MARGIN COMMENTS: MIDBAND LOSS OF A HIGH-ORDER COUPLED-RING FILTER

[1] Beside "midband loss"

The filter is a chain of N identical rings between an input bus and a drop bus. All rings resonate at f0, each is excited in one circulating direction and one resonance order, the couplings do not depend on frequency, and every ring has the same intrinsic quality Qi. This quality counts absorption and scattering inside the ring and leaves out power that passes to a neighbour or a bus. B is the full width between the half-power (3 dB) points of the lossless drop response, whose largest value is 1.

"Loss" here means the excess loss A: the drop-port loss at f0 in dB, minus its value for lossless rings. The distinction matters for a fourth-order Chebyshev filter, since its lossless response has a ripple minimum at f0.

[2] Beside "prototype elements"

The prototype is a ladder with source resistance 1, series inductances g1, g3, …, shunt capacitances g2, g4, … and load resistance r. Its half-power edge lies at Ω = 1, where Ω = 2(f − f0)/B.

For N = 4 and a ripple of 0.1 dB, put ε² = 10^(ripple/10) − 1, η = sinh(¼ arsinh(1/ε)) and Ω₃ = cosh(¼ arcosh(1/ε)). The factor Ω₃ moves the edge from the end of the ripple band to the half-power point. The Chebyshev elements are then

g1 = 2Ω₃ sin(π/8)/η
g(k)·g(k+1) = 4Ω₃² sin((2k−1)π/8) sin((2k+1)π/8) / (η² + sin²(kπ/4)), k = 1, 2, 3
r = (ε + √(1+ε²))²

which gives

g1 = 1.345, g2 = 1.585, g3 = 2.148, g4 = 0.9924, r = 1.355.

[3] Beside the worked number: WRONG ATTEMPT, do not use

The design has f0 = 193 THz and B = 100 GHz. The rings have an assumed intrinsic quality Qi = 2 × 10⁵. The attempt starts from the correct first-order law, derived in [6]:

A = (10/ln 10) · f0/(B Qi) · G, with G = 2[(g1 + g3) + r(g2 + g4)]/(1 + r).

The elements give G = 5.93. For the quality, the attempt reads the loaded value off the passband, QL = f0/B = 1930, and inserts it in place of Qi:

A = (10/ln 10) · f0/(B QL) · G = 25.8 dB. (WRONG)

[4] Beside that answer: the symptom

Since QL = f0/B, the factor f0/(B QL) equals 1, and the answer collapses to (10/ln 10) G. Ring loss has dropped out. Let Qi grow without bound: the attempt still reports 25.8 dB of excess loss, whereas the excess loss of lossless rings is zero by definition. A formula for dissipation that does not vanish with dissipation contains a wrong quantity.

[5] Beside the faulty line

The faulty line is the replacement Qi → QL. The width B that fixes QL comes from the couplings between rings and to the buses. Power leaving through these couplings passes to a neighbouring ring or a bus, and the prototype already accounts for it through its elements and terminations. Inserting QL enters it a second time, now as heat.

[6] Beside "to first order in ring loss": the mended derivation

Step 1, from quality to rate. Let |a|² be the energy in a ring. If absorption makes a decay at the rate γ, the energy decays at 2γ, so Qi = 2πf0/(2γ) and γ = πf0/Qi.

Step 2, ring equations. With time factor exp(+iωt), divide all rates by πB. Detuning and absorption then enter every ring through one variable:

p = δ + iΩ, δ = γ/(πB) = f0/(B Qi).

For N = 4 the steady state reads

(p + w(k)) a(k) + i m(k−1) a(k−1) + i m(k) a(k+1) = source(k),

where m(k) = 1/√(g(k) g(k+1)) for k = 1, 2, 3, m(0) = m(4) = 0, w(1) = 1/g1, w(4) = 1/(r g4), w(2) = w(3) = 0, and the source acts on ring 1. In physical units the couplings are πB m(k), and the amplitude decay rates into the buses are πB w(1) and πB w(4).

Step 3, rings as a ladder. Set a(k) = (−i)^(k−1) √g(k) x(k). With a suitably scaled source E, the ring equations become

E = (1 + p g1)x1 + x2
x1 − x3 = p g2 x2
x2 − x4 = p g3 x3
x3 = (p g4 + 1/r)x4.

These are the ladder's circuit equations, with x1, x3 as currents and x2, x4 as voltages. Ring loss thus replaces iΩ by δ + iΩ. At midband Ω = 0, each inductance becomes a resistance δg and each capacitance a conductance δg.

Step 4, multiply the sections. A series section has the chain matrix [[1, δg], [0, 1]], a shunt section [[1, 0], [δg, 1]]. In a product of such matrices the terms linear in δ add, whatever their order:

T = [[1, δ(g1 + g3 + …)], [δ(g2 + g4 + …), 1]] + terms of order δ².

Step 5, terminate. The available power is E²/4, and the load voltage V delivers V²/r. The amplitude transmission is therefore

t = 2√r/D, D = r T11 + T12 + r T21 + T22.

To first order, D = (1 + r)(1 + δG/2). The excess loss is 20 log₁₀[D(δ)/D(0)], and ln(1 + δG/2) = δG/2 to the same order. Hence

A = (10/ln 10) · f0/(B Qi) · G.

[7] Beside "matched"

For δ = 0 the midband transmission is |t|² = 4r/(1 + r)², which equals 1 when r = 1. In that matched case G reduces to the plain sum, for any N:

A = 4.34 · f0/(B Qi) · (g1 + g2 + … + gN) dB.

The present filter has r ≠ 1, because its lossless midband value is 1/(1 + ε²), the bottom of the ripple. The weighted G = 5.93 therefore replaces the plain sum 6.07.

[8] Beside the corrected number

With the intrinsic quality, δ = 0.00965 and

A = 0.249 dB.

Solving the four ring equations without expanding in δ gives 0.249 dB, which agrees with the first-order value to within half a percent. Adding the lossless ripple minimum, the drop-port loss at f0 is 0.349 dB.

[9] Beside the error

The wrong answer exceeds the right one by the factor

Qi/QL = Qi B/f0 = 104,

that is, by 25.5 dB. The factor contains no prototype element, so the same slip in the first-order law gives the same factor for every order and ripple at these values of f0, B and Qi.

How does the midband excess loss depend on the intrinsic quality of the rings? The plot shows the solution of the four ring equations, the first-order law and the wrong attempt against Qi, with f0 = 193 THz, B = 100 GHz and a ripple of 0.1 dB held fixed. The first two fall together as Qi grows and separate visibly only at the lowest Qi, whereas the wrong attempt stays at 25.8 dB and meets the first-order law only at Qi = QL = 1930.

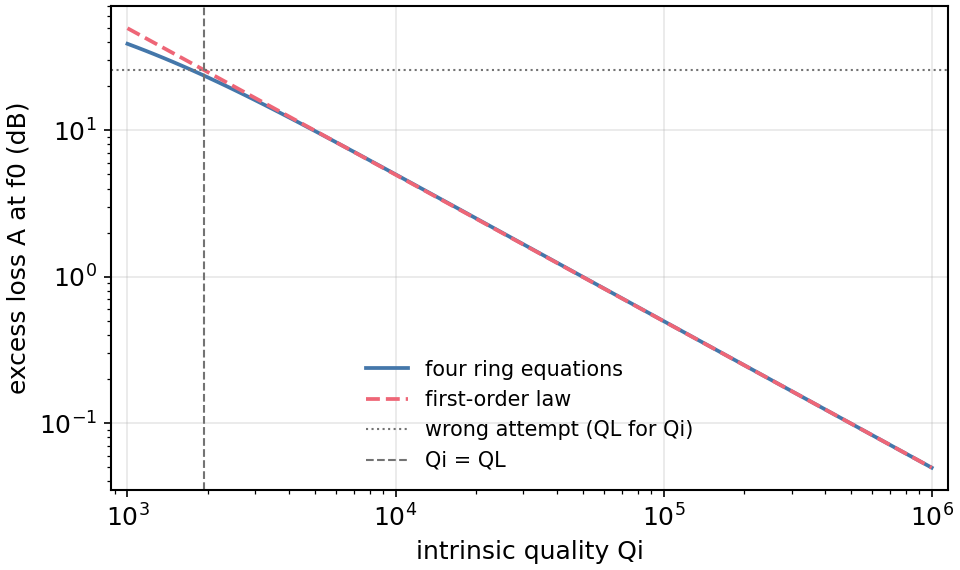

